APPENDIX. DONOR IONISATION ENERGY ACROSS A VALLEY CROSSOVER

Conventions. Two groups of conduction valleys, L and Δ, have edges E_L and E_Δ, and their separation is δ = E_Δ − E_L. Electron energies increase upwards, and depths are positive downwards. A donor state built from L valleys alone lies b_L below E_L; one built from Δ valleys alone lies b_Δ below E_Δ. The case treated is b_Δ > b_L > 0, with w = b_Δ − b_L. The depths b_L, b_Δ and the coupling V > 0 do not depend on δ. Each valley group contributes one orbital donor state, and the two states are orthonormal. Alloy fluctuations and interactions between donors are left out. The symbol u stands for 1/(k_B T).

PROBLEM 1. Crossing of edges and crossing of levels

Without coupling, find the separation δ at which the two donor levels cross, and the depth of the lower level below the lowest edge for every δ.

Solution. The uncoupled levels are

e_L = E_L − b_L,  e_Δ = E_Δ − b_Δ,

so their difference is

e_Δ − e_L = δ − w.

The edges cross at δ = 0, but the levels cross at δ = w > 0, where L is still the lowest edge. Three ranges follow.

For δ ≥ w the lower level is e_L and the lowest edge is E_L, so the depth is b_L.
For 0 ≤ δ ≤ w the lower level is e_Δ while the lowest edge is E_L, so the depth is E_L − e_Δ = b_Δ − δ.
For δ ≤ 0 the lower level is e_Δ and the lowest edge is E_Δ, so the depth is b_Δ.

As δ decreases, the depth therefore climbs from b_L to b_Δ over an interval of length w that lies wholly on the L side of the edge crossing. The climb ends at δ = 0.

PROBLEM 2. The coupled donor levels

The coupling V now mixes the two states. Find the levels and the Δ weight of the lower one.

Solution. In the basis (L, Δ) the Hamiltonian has diagonal elements e_L and e_Δ and off-diagonal element V. A sign of V can be absorbed in the sign of one basis state, so V > 0 is no restriction for a real coupling. The secular equation is

(e_L − E)(e_Δ − E) = V².

With

S = √[(δ − w)²/4 + V²]

its roots are

E₋ = (e_L + e_Δ)/2 − S,  E₊ = (e_L + e_Δ)/2 + S.

The levels repel: their distance is 2S, and its least value, twice the coupling V, occurs at δ = w.

By the Hellmann–Feynman theorem the Δ weight p of the lower state equals ∂E₋/∂e_Δ at fixed e_L and V. Differentiation gives

p = ½ [1 − (δ − w)/(2S)].

Because V > 0, the ratio (δ − w)/(2S) lies strictly between −1 and 1, and hence 0 < p < 1. The weight is ½ at the level crossing δ = w. At the edge crossing δ = 0 it is larger than ½, so the donor state is already mainly Δ-like when the edges meet.

PROBLEM 3. Depth below the lowest edge

Find the depth D of E₋ below the lowest edge. Show how D varies with δ, and find where it takes the value b_Δ.

Solution. Measured from E_L, the mean of the uncoupled levels is (δ − b_L − b_Δ)/2. On the L side, δ ≥ 0, the lowest edge is E_L and

D = (b_L + b_Δ − δ)/2 + S.

On the Δ side, δ ≤ 0, the lowest edge lies at δ on the same scale, and

D = (b_L + b_Δ + δ)/2 + S.

Both cases are contained in

D = (b_L + b_Δ − |δ|)/2 + √[(δ − w)²/4 + V²].

The derivatives follow from Problem 2:

dD/dδ = −p for δ > 0,
dD/dδ = 1 − p for δ < 0.

The first is negative and the second positive. The depth therefore has its maximum at the edge crossing, with a cusp at which the derivative drops by 1 as δ increases through zero. The maximum is

D₀ = (b_L + b_Δ)/2 + √(w²/4 + V²),

and it exceeds b_Δ by

D₀ − b_Δ = 2V² / [w + √(w² + 4V²)].

To locate a given depth, put E = E_L − D into the secular equation. For δ > 0 this reads

(D − b_L)(δ − b_Δ + D) = V²,

and solving for δ gives

δ = b_Δ − D + V²/(D − b_L).

This relation has three consequences. First, D tends to b_L as δ tends to +∞. Second, D = b_Δ is reached at

δ* = V²/w,

which is positive: the depth attains the Δ value before the edges cross. Third, a fraction f of the rise, D = b_L + f w with 0 < f ≤ 1, is reached at

δ_f = (1 − f) w + V²/(f w).

The separation between f = 1/10 and f = 9/10 is accordingly

δ_(1/10) − δ_(9/10) = 4w/5 + 80V²/(9w).

For δ < 0, putting E = E_Δ − D into the secular equation gives

δ = D − b_L − V²/(D − b_Δ).

Here D stays above b_Δ and tends to it as δ tends to −∞. The full course, followed from the L side to the Δ side, is a rise from b_L through b_Δ to D₀, a cusp, and a return towards b_Δ.

PROBLEM 4. Carriers in equilibrium with the coupled donor

A density N_D of such donors is compensated by N_A < N_D acceptors. Find the equation for the electron density n.

Solution. The premises are: all acceptors are ionised, holes in the valence band are left out, the valleys are parabolic and non-degenerate, and a donor holds at most one electron. Let ζ be the chemical potential. The valley groups contain

n_i = N_i exp[u(ζ − E_i)],  i = L, Δ,

with

N_i = 2 M_i [m_i k_B T/(2πħ²)]^(3/2).

M_i is the number of valleys in the group and m_i the density-of-states mass of one valley. Define

Z_c = N_L exp(−uE_L) + N_Δ exp(−uE_Δ).

Then n = n_L + n_Δ = Z_c exp(uζ).

An occupied donor may be in E₋ or E₊, each with two spin states. With

Z_D = exp(−uE₋) + exp(−uE₊)

the grand-canonical weights give the ratio of neutral to ionised donors as

N_D⁰/N_D⁺ = 2 Z_D exp(uζ) = 2 Z_D n/Z_c.

Neutrality requires N_D⁺ = n + N_A, so that N_D⁰ = N_D − N_A − n. Inserting both gives

n(n + N_A)/(N_D − N_A − n) = K,  K = Z_c/(2Z_D).

This is a quadratic equation, and its positive root is

n = ½ {−(N_A + K) + √[(N_A + K)² + 4(N_D − N_A)K]}.

When n is small against both N_A and N_D − N_A, the equation reduces to

n = K (N_D − N_A)/N_A.

This is the freeze-out limit used below.

PROBLEM 5. The slope of the carrier density

Find the activation energy ε = −d ln(n T^(−3/2))/du in the freeze-out limit, and the correction at finite n. The edges and levels do not depend on temperature.

Solution. In the freeze-out limit n is proportional to K. The factors N_i contribute T^(3/2) to K, which the definition of ε removes. Differentiating the two sums of exponentials leaves

ε = ⟨E⟩_c − ⟨E⟩_D.

The first term is the mean edge weighted with the valley populations n_i, that is, with N_i exp(−uE_i). The second is the thermal mean of the donor levels. With

ρ = N_Δ/N_L,  r = n_Δ/n_L = ρ exp(−uδ)

the two means are

⟨E⟩_c = E_L + δ r/(1 + r),
⟨E⟩_D = E₋ + 2S/[1 + exp(2uS)].

The difference from the spectroscopic depth D of Problem 3 has two parts of opposite sign. Population of the higher edge raises ε above D, and population of the upper donor level lowers it. At fixed δ and V > 0 both parts vanish as T tends to zero, and ε tends to D. At δ = 0 the first part is zero at every temperature, because the two edges coincide.

At finite n the logarithmic derivative of the equation of Problem 4 is

Q d ln n = d ln K,  Q = 1 + n/(n + N_A) + n/(N_D − N_A − n).

Since −d ln K/du = ε + 3k_B T/2, with ε now denoting ⟨E⟩_c − ⟨E⟩_D, the slope becomes

−d ln(n T^(−3/2))/du = (ε + 3k_B T/2)/Q − 3k_B T/2.

It returns to ε when Q tends to 1.

PROBLEM 6. The slope of the Hall density

The two valley groups have mobilities μ_L and μ_Δ. Find the activation energy ε_H obtained from the Hall density n_H = 1/(e|R_H|) in freeze-out.

Solution. Each group is given an isotropic, energy-independent mobility, and the ratio κ = μ_Δ/μ_L does not depend on temperature. To first order in the magnetic field B, the conductivity components are

σ_xx = e Σ n_i μ_i,  |σ_xy| = e B Σ n_i μ_i².

With no transverse current, the transverse field is |σ_xy|/σ_xx times the longitudinal one. Dividing it by the current density and by B gives

|R_H| = Σ n_i μ_i² / [e (Σ n_i μ_i)²],

and thus

n_H = n_L (1 + κr)²/(1 + κ²r).

In freeze-out, n_L T^(−3/2) has the activation energy E_L − ⟨E⟩_D. Since dr/du = −δr, each bracket contributes through a fraction

f_j = κ^j r/(1 + κ^j r),  j = 1, 2,

and the slope is

ε_H = E_L + δ(2f₁ − f₂) − ⟨E⟩_D.

For κ = 1 both fractions equal r/(1 + r), and ε_H = ε: the Hall slope is then the donor energy measured from the population-weighted mean edge. For any κ, a common denominator gives

2f₁ − f₂ − 1 = [κr(1 − 2κ) − 1] / [(1 + κr)(1 + κ²r)].

The combination 2f₁ − f₂ therefore exceeds 1 when κr(1 − 2κ) > 1. On the Δ side, where δ < 0, the reference energy E_L + δ(2f₁ − f₂) then lies below both edges.

PROBLEM 7. A model of Si₁₋ₓGeₓ:P near the L–Δ crossover

Apply the results to a model alloy of the kind Si₁₋ₓGeₓ:P. Its edges cross at the assumed composition x_c = 0.85, with L lowest on the Ge-rich side. Find the course of the depth with composition and the slopes at 25 K.

Solution. The edge separation is taken as linear in composition,

δ = s(x − x_c),

with an assumed s = 1 eV per unit of x. The assumed donor parameters are b_L = 15 meV, b_Δ = 45 meV and V = 5 meV. The valley numbers are M_L = 4 and M_Δ = 6. The assumed density-of-states masses per valley are 0.2 and 0.3 free-electron masses for L and Δ, and the assumed mobility ratio is κ = 0.4. The doping is N_D = 2.0 × 10¹⁶ cm⁻³ with N_A = 1.0 × 10¹⁶ cm⁻³. All results below belong to this model.

Depth. The uncoupled levels cross at

x = x_c + w/s = 0.880,

on the Ge-rich side of the edge crossing. The lower level there has the depth b_L + V = 20.0 meV. Going towards silicon, one tenth of the rise from b_L to b_Δ is reached at x = 0.8853, and nine tenths at x = 0.8539. The depth equals b_Δ at

x* = x_c + V²/(ws) = 0.8508,

before the edges meet. At x_c it has its maximum, D₀ = 45.81 meV, which is 0.81 meV above b_Δ.

Going towards silicon, the lower donor level bends away from E_L around x = 0.880, where the two donor levels come closest, while the valley edges cross only at x = 0.85. The figure shows the edges and the coupled levels against composition, measured from E_L, for b_L = 15 meV, b_Δ = 45 meV and V = 5 meV. The depth D is the vertical distance from E₋ up to the lower of the two edges, and most of its growth lies between the two marked compositions.

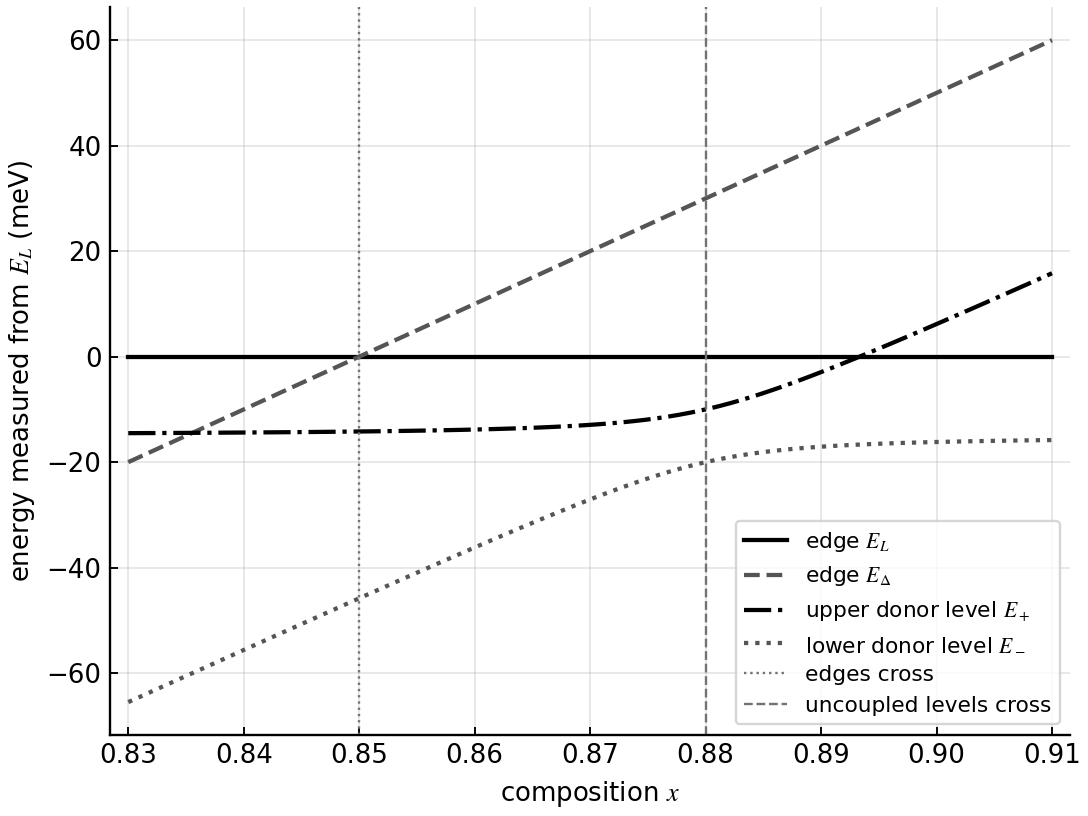

Slopes. The density-of-states ratio is

ρ = (6/4)(m_Δ/m_L)^(3/2) = 2.76.

The formulas of Problems 3, 5 and 6 give the following table, with energies in meV and the slopes in the freeze-out limit.

x | δ | D | ε | ε_H
0.84 | -10.0 | 45.62 | 45.65 | 45.57
0.85 | 0 | 45.81 | 45.81 | 45.81
0.855 | 5.0 | 40.96 | 42.03 | 41.73
0.86 | 10.0 | 36.18 | 36.44 | 36.35
0.88 | 30.0 | 20.00 | 19.90 | 19.90
0.90 | 50.0 | 16.18 | 16.18 | 16.18

At x = 0.855 the Δ edge holds a share r/(1 + r) = 0.213 of the electrons. This raises ε above D, and the lower mobility of the Δ electrons places ε_H between the two. At x = 0.88 the distance between the donor levels is twice the coupling V, and the population of the upper one brings ε below D. At x = 0.84 the condition κr(1 − 2κ) > 1 is met, and ε_H falls below D.

Freeze-out. Of the compositions in the table, x = 0.90 has the largest K, 5.91 × 10¹³ cm⁻³. The quadratic equation gives n = 5.84 × 10¹³ cm⁻³ there, and Q = 1.012. The carrier slope at this finite density is 15.96 meV, against ε = 16.18 meV in the freeze-out limit.

Result. With δ = s(x − x_c), the donor ionisation energy measured from the lowest edge is

D(x) = (b_L + b_Δ − |δ|)/2 + √[(δ − b_Δ + b_L)²/4 + V²].

In this model it changes from L-like to Δ-like on the Ge-rich side of x_c. The Hall slope in freeze-out is

ε_H = E_L + δ(2f₁ − f₂) − ⟨E⟩_D,

which for equal mobilities is the distance from the thermal mean donor level to the population-weighted mean of the valley edges.